Working notes: how far truncated phonon spaces can be trusted for a Holstein polaron

Conventions. I take one electron on a periodic square cluster of L = M × M sites with M ≥ 6, ħ = 1, and

H = T + Ω Σ_i b†_i b_i + g Σ_i n_i (b_i + b†_i), with T = −t Σ c†_i c_j over ordered nearest-neighbour pairs, and t, g, Ω > 0.

The bare band is ε_k = −2t(cos k_x + cos k_y), with lattice constant 1, so T ≥ −4t. I write a = g/Ω and ν = a², and |φ⟩ = c†_k|0⟩ is the electron of momentum k in the phonon vacuum. E(k) is the lowest energy at total momentum k.

PROBLEM 1. The generated space

Basis states of momentum k are Bloch sums labelled by the phonon positions relative to the electron. Start from |φ⟩ and, N times, add every basis state that an off-diagonal element of H connects to the states already present. Call the span S_N, and E_N(k) the lowest eigenvalue of H restricted to it. Show that S_N contains φ, Hφ, …, H^N φ, and that E_N(k) is a non-increasing upper bound to E(k).

Solution. I use induction. S_0 contains φ. Suppose H^j φ lies in S_j. The diagonal part of H maps each basis state to a multiple of itself, hence into S_j. The off-diagonal part maps it to states that the next generation adds. So H^(j+1) φ lies in S_(j+1), and since S_0 ⊂ S_1 ⊂ … ⊂ S_N, all the vectors up to H^N φ lie in S_N.

I keep each reached basis state as a separate vector. The argument needs this: the phonon energy gives different factors to states with different phonon numbers, so a single fixed combination of them would not be mapped to a multiple of itself.

By the Rayleigh–Ritz principle E_N(k) is the minimum of ⟨ψ|H|ψ⟩ over normalised ψ in S_N. Enlarging the space cannot raise a minimum, and no trial state of momentum k lies below E(k). Therefore E_0(k) ≥ E_1(k) ≥ … ≥ E(k).

PROBLEM 2. Which moments survive

Let M_n = ⟨φ|H^n|φ⟩, the n-th frequency moment of the normalised one-electron spectral function. Let P project on S_N and H_N = PHP. Find the moments that H_N reproduces, and the error of the first one not guaranteed.

Solution. For j ≤ N, H^j φ lies in S_N, so the projector does nothing and H_N^j φ = H^j φ. I split the powers between the two sides:

⟨φ|H_N^(i+j)|φ⟩ = ⟨H^i φ|H^j φ⟩ = M_(i+j) for i, j ≤ N,
⟨φ|H_N^(2N+1)|φ⟩ = ⟨H^N φ|H|H^N φ⟩ = M_(2N+1).

So M_0 to M_(2N+1) are reproduced without error. One order higher, H_N^(N+1) φ = P H^(N+1) φ, and Pythagoras gives

M_(2N+2) − ⟨φ|H_N^(2N+2)|φ⟩ = ‖(1 − P) H^(N+1) φ‖² ≥ 0.

The next even moment is therefore too small, unless H^(N+1) φ happens to lie in S_N.

PROBLEM 3. Three generations on the square lattice

Construct S_0 to S_3, find the defect of M_6 in S_2 at k = 0, and evaluate E_N(0) for a = 2 and an assumed hopping t = 0.1 Ω.

Solution. I let δ run over the four nearest-neighbour vectors and place phonons relative to the electron. The generations add:

N = 0: the vacuum state |0⟩.
N = 1: |1 at 0⟩.
N = 2: |2 at 0⟩ and four states |1 at δ⟩.
N = 3: |3 at 0⟩, four |2 at δ⟩, four |1 at 2δ⟩, four |1 at a diagonal neighbour⟩, four |1 at 0, 1 at δ⟩.

The dimensions are 1, 2, 7 and 24.

At k = 0 I can multiply each state by (−1)^(phonon number), after which every non-zero off-diagonal element is −t or a negative multiple of g. The states are connected, so by the Perron–Frobenius theorem the lowest vector is unique and positive, hence symmetric under the point group. Each set of four then enters through its normalised sum, which leaves 4 states in S_2 and 9 in S_3.

Let A, B, C, G, F be the normalised sums of |1 at δ⟩, |2 at δ⟩, |1 at 2δ⟩, |1 at a diagonal neighbour⟩ and |1 at 0, 1 at δ⟩. The off-diagonal elements are

⟨0|H|1⟩ = g, ⟨1|H|2⟩ = √2 g, ⟨2|H|3⟩ = √3 g, ⟨A|H|F⟩ = g,
⟨1|H|A⟩ = −2t, ⟨2|H|B⟩ = −2t, ⟨A|H|C⟩ = −t, ⟨A|H|G⟩ = −2t.

The diagonal holds Ω times the phonon number, plus −4t for |0⟩ and −t for F. The last term arises because a hop by δ turns |1 at 0, 1 at δ⟩ into |1 at −δ, 1 at 0⟩.

Now H²φ has components √2 g² on |2⟩ and −2tg on A. One more application gives, outside S_2, √6 g³ on |3⟩, −2√2 t g² on B, 2t²g on C, 4t²g on G and −2tg² on F. Squaring and adding,

M_6 − (M_6 in S_2) = 6g⁶ + 12 t²g⁴ + 20 t⁴g².

Diagonalisation gives

E_0 = −0.400 Ω, E_1 = −1.82 Ω, E_2 = −2.59 Ω, E_3 = −3.08 Ω.

The bounds decrease as they must. To see how far they still have to fall I need an independent upper bound. I take the Bloch sum at k = 0 of an electron whose own site carries the coherent state with b_i → −a. Its local energy is −νΩ. The overlap between the phonon states of neighbouring electron positions is (e^(−ν/2))² = e^(−ν). Hence

E(0) ≤ −νΩ − 4t e^(−ν). (1)

At these parameters the right side is −4.01 Ω, so E_3 is still at least 0.925 Ω too high, although M_0 to M_7 are already right.

PROBLEM 4. The hierarchy at zero temperature

Write the equations of motion for G_k(τ) = −i⟨φ|e^(−iHτ)|φ⟩, τ > 0, as a hierarchy. Count its terms at depth D and relate it to the spaces above.

Solution. At T = 0 each mode q has the correlation function (g²/L) e^(−iΩτ), a single exponential, so one index n_q per mode is enough. I define A_n(τ) as the overlap of e^(−iHτ)|φ⟩ with the normalised state that has phonon numbers n = {n_q} and electron momentum k − Q_n, where Q_n = Σ_q q n_q. The Schrödinger equation gives, with |n| = Σ_q n_q,

i dA_n/dτ = (ε_(k−Q_n) + Ω|n|) A_n + (g/√L) Σ_q [√n_q A_(n−1_q) + √(n_q+1) A_(n+1_q)].

Here ±1_q changes n_q by one, and G_k = −iA_0. I close the system by setting A_n = 0 for |n| > D.

Total momentum fixes the electron's momentum, so the terms are the ways to put at most D phonons into L modes. Adding one dummy mode for the unused phonons turns this into D phonons in L + 1 modes:

number of terms = C(L + D, D).

This closure is H restricted to at most D phonons. One application of H creates at most one phonon, so the depth-D space contains S_D. Two consequences follow. M_0 to M_(2D+1) are reproduced here too, and the lowest hierarchy energy E^h_D(k) satisfies

E(k) ≤ E^h_D(k) ≤ E_D(k). (2)

PROBLEM 5. The depth needed on one site

Set t = 0 and let e_D be the lowest energy with at most D phonons. Bound the error x_D = e_D/Ω + ν from both sides.

Solution. Completing the square gives an untruncated minimum of −νΩ, so x_D ≥ 0.

From below: a state with mean phonon number n̄ has |⟨b⟩| ≤ √n̄, so its energy is at least Ω(n̄ − 2a√n̄). Since n̄ ≤ D,

x_D ≥ (a − √D)² for D < ν.

From above: I cut the coherent state after D phonons. With Poisson weights π_n = e^(−ν) νⁿ/n! and Σ_D = π_0 + … + π_D, both n̄ and −a⟨b⟩ of the cut state equal ν Σ_(D−1)/Σ_D. Its energy is −νΩ Σ_(D−1)/Σ_D, and so

x_D ≤ ν π_D/Σ_D. (3)

The Poisson distribution has mean a² and standard deviation a. For D = a² + ja, Bernstein's inequality bounds the probability of D or more phonons by

q_j = exp[−j²/(2 + 2j/(3a))], and hence x_D ≤ ν q_j/(1 − q_j) for j > 0.

An error of at most ηΩ is guaranteed once q_j ≤ η/(ν + η). This is the sense of "a² plus a few a": the tolerance sets the few.

The depths D = 4, 8, 12 and 16 are compared by their single-site error x_D, found by diagonalisation at t = 0 and plotted against a. For a tolerance of one hundredth of Ω, D = 4 fails over the whole range shown, while each deeper truncation holds up to a larger coupling than the one before.

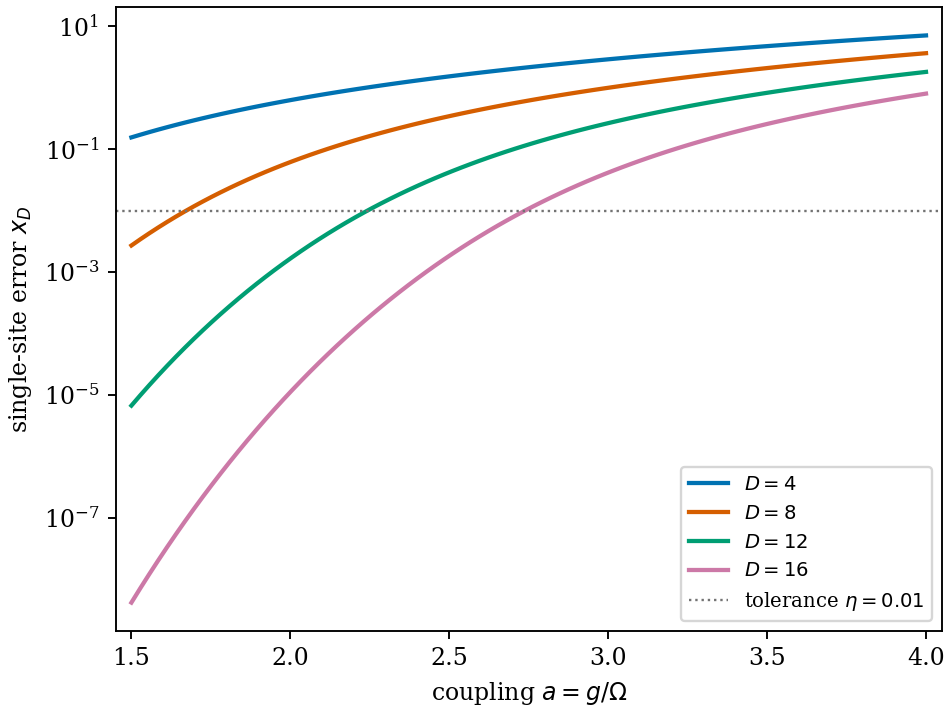

For a = 2, diagonalisation against bound (3) gives

D = 4 (j = 0): x_D = 0.630, bound 1.24
D = 8 (j = 2): x_D = 0.0618, bound 0.122
D = 12 (j = 4): x_D = 0.00167, bound 0.00257
D = 16 (j = 6): x_D = 1.12 × 10⁻⁵, bound 1.50 × 10⁻⁵

PROBLEM 6. The same question with hopping

Let p_n be the probability of n phonons in a lowest state ψ at k = 0, and define s = 4t(1 − e^(−ν))/Ω. For s ≤ 1, bound the tail of p_n and the error of E^h_D(0).

Solution. Let ψ_n be the n-phonon part of ψ, w_n = ‖ψ_n‖ = √p_n, and B = Σ_i n_i b_i. The n-phonon part of (H − E)ψ = 0 is

(T + nΩ − E)ψ_n = −g(Bψ_(n+1) + B†ψ_(n−1)).

By T ≥ −4t and (1), the operator on the left is at least Ω(n + ν − s). With one electron, ‖Bψ_(n+1)‖ ≤ √(n+1) w_(n+1) and ‖B†ψ_(n−1)‖ ≤ √n w_(n−1). Therefore

(n + ν − s) w_n ≤ a√(n+1) w_(n+1) + a√n w_(n−1). (4)

I compare w_n with u_n = (n − ν) aⁿ/√(n!), which is positive for n > ν. Inserting u_n and dividing by aⁿ/√(n!), left minus right of (4) becomes

(n + ν − s)(n − ν) − ν(n + 1 − ν) − n(n − 1 − ν) = (1 − s)(n − ν) ≥ 0,

so u_n obeys (4) with the inequality reversed.

Fix an integer m > ν and put ρ_n = w_n/u_n and d_n = ρ_n − ρ_(n−1). Combining the two inequalities for n > m,

d_(n+1) ≥ d_n · n(n − 1 − ν)/[ν(n + 1 − ν)].

If some d_n with n > m were positive, iteration would make w_n grow at least like √(n!)/(aⁿ n^(3/2)) up to a constant and a fixed power of n. That diverges and contradicts normalisation. So ρ_n does not increase from m on, and

p_n ≤ p_m (n − ν)² π_n/[(m − ν)² π_m] for n ≥ m. (5)

With hopping, the tail is thus bounded by a Poisson tail times a quadratic factor.

For the energy I use ψ cut after D phonons as trial state. Because (H − E)ψ = 0, only the coupling across the cut remains:

E^h_D(0) − E(0) ≤ g√(D+1) w_D w_(D+1)/(p_0 + … + p_D).

I insert (5) with p_m ≤ 1 and write K = (m − ν)² π_m. The discarded weight is at most

r_D = (1/K) Σ_(n>D) (n − ν)² π_n = (ν/K)[(D + 1 − ν)π_D + 1 − Σ_D],

where the sum follows from nπ_n = νπ_(n−1). For D ≥ m and r_D < 1,

E^h_D(0) − E(0) ≤ Ω ν(D − ν)(D + 1 − ν) π_D/[K(1 − r_D)]. (6)

PROBLEM 7. Square lattice at g/Ω = 2

For the 6 × 6 cluster, with t = 0.1 Ω as assumed before, decide which depths fail, which suffice, and what they cost.

Solution. Here ν = 4 and s = 0.393, so s ≤ 1 holds.

First a lower bound on the error. With n′ phonons away from the electron, its own site has at most D − n′, and the local energy is at least n′Ω + e_(D−n′) ≥ e_D. Adding T ≥ −4t gives E^h_D(0) ≥ e_D − 4t. With (1),

E^h_D(0) − E(0) ≥ Ω(x_D − s).

At D = a² = 4 this is 0.237 Ω, so a depth equal to the single-site mean fails by at least that much. By (2) the same lower bound holds for E_4(0) of the generated space.

For sufficient depths I use (6) with m = 7. The number of terms is C(36 + D, D):

D = 14 = a² + 5a: error at most 0.0465 Ω, 9.38 × 10¹¹ terms
D = 16 = a² + 6a: error at most 0.00438 Ω, 1.04 × 10¹³ terms
D = 18 = a² + 7a: error at most 3.08 × 10⁻⁴ Ω, 9.69 × 10¹³ terms

As a check on (6) I keep a single mode Q = (π, π) with coupling g. Each phonon then switches the electron between energies −4t and +4t, and the steps of Problem 6 go through with e^(−2ν) in place of e^(−ν). Diagonalisation at D = 14 gives an error of 1.56 × 10⁻⁴ Ω, below the bound of 0.0465 Ω.

For this model the answer is therefore: D = a² is too shallow, and D = a² + 6a guarantees the k = 0 energy to better than one hundredth of Ω. The moments set a much weaker demand, since depth 4 already gives M_0 to M_9 without error while its energy is still wrong by at least 0.237 Ω.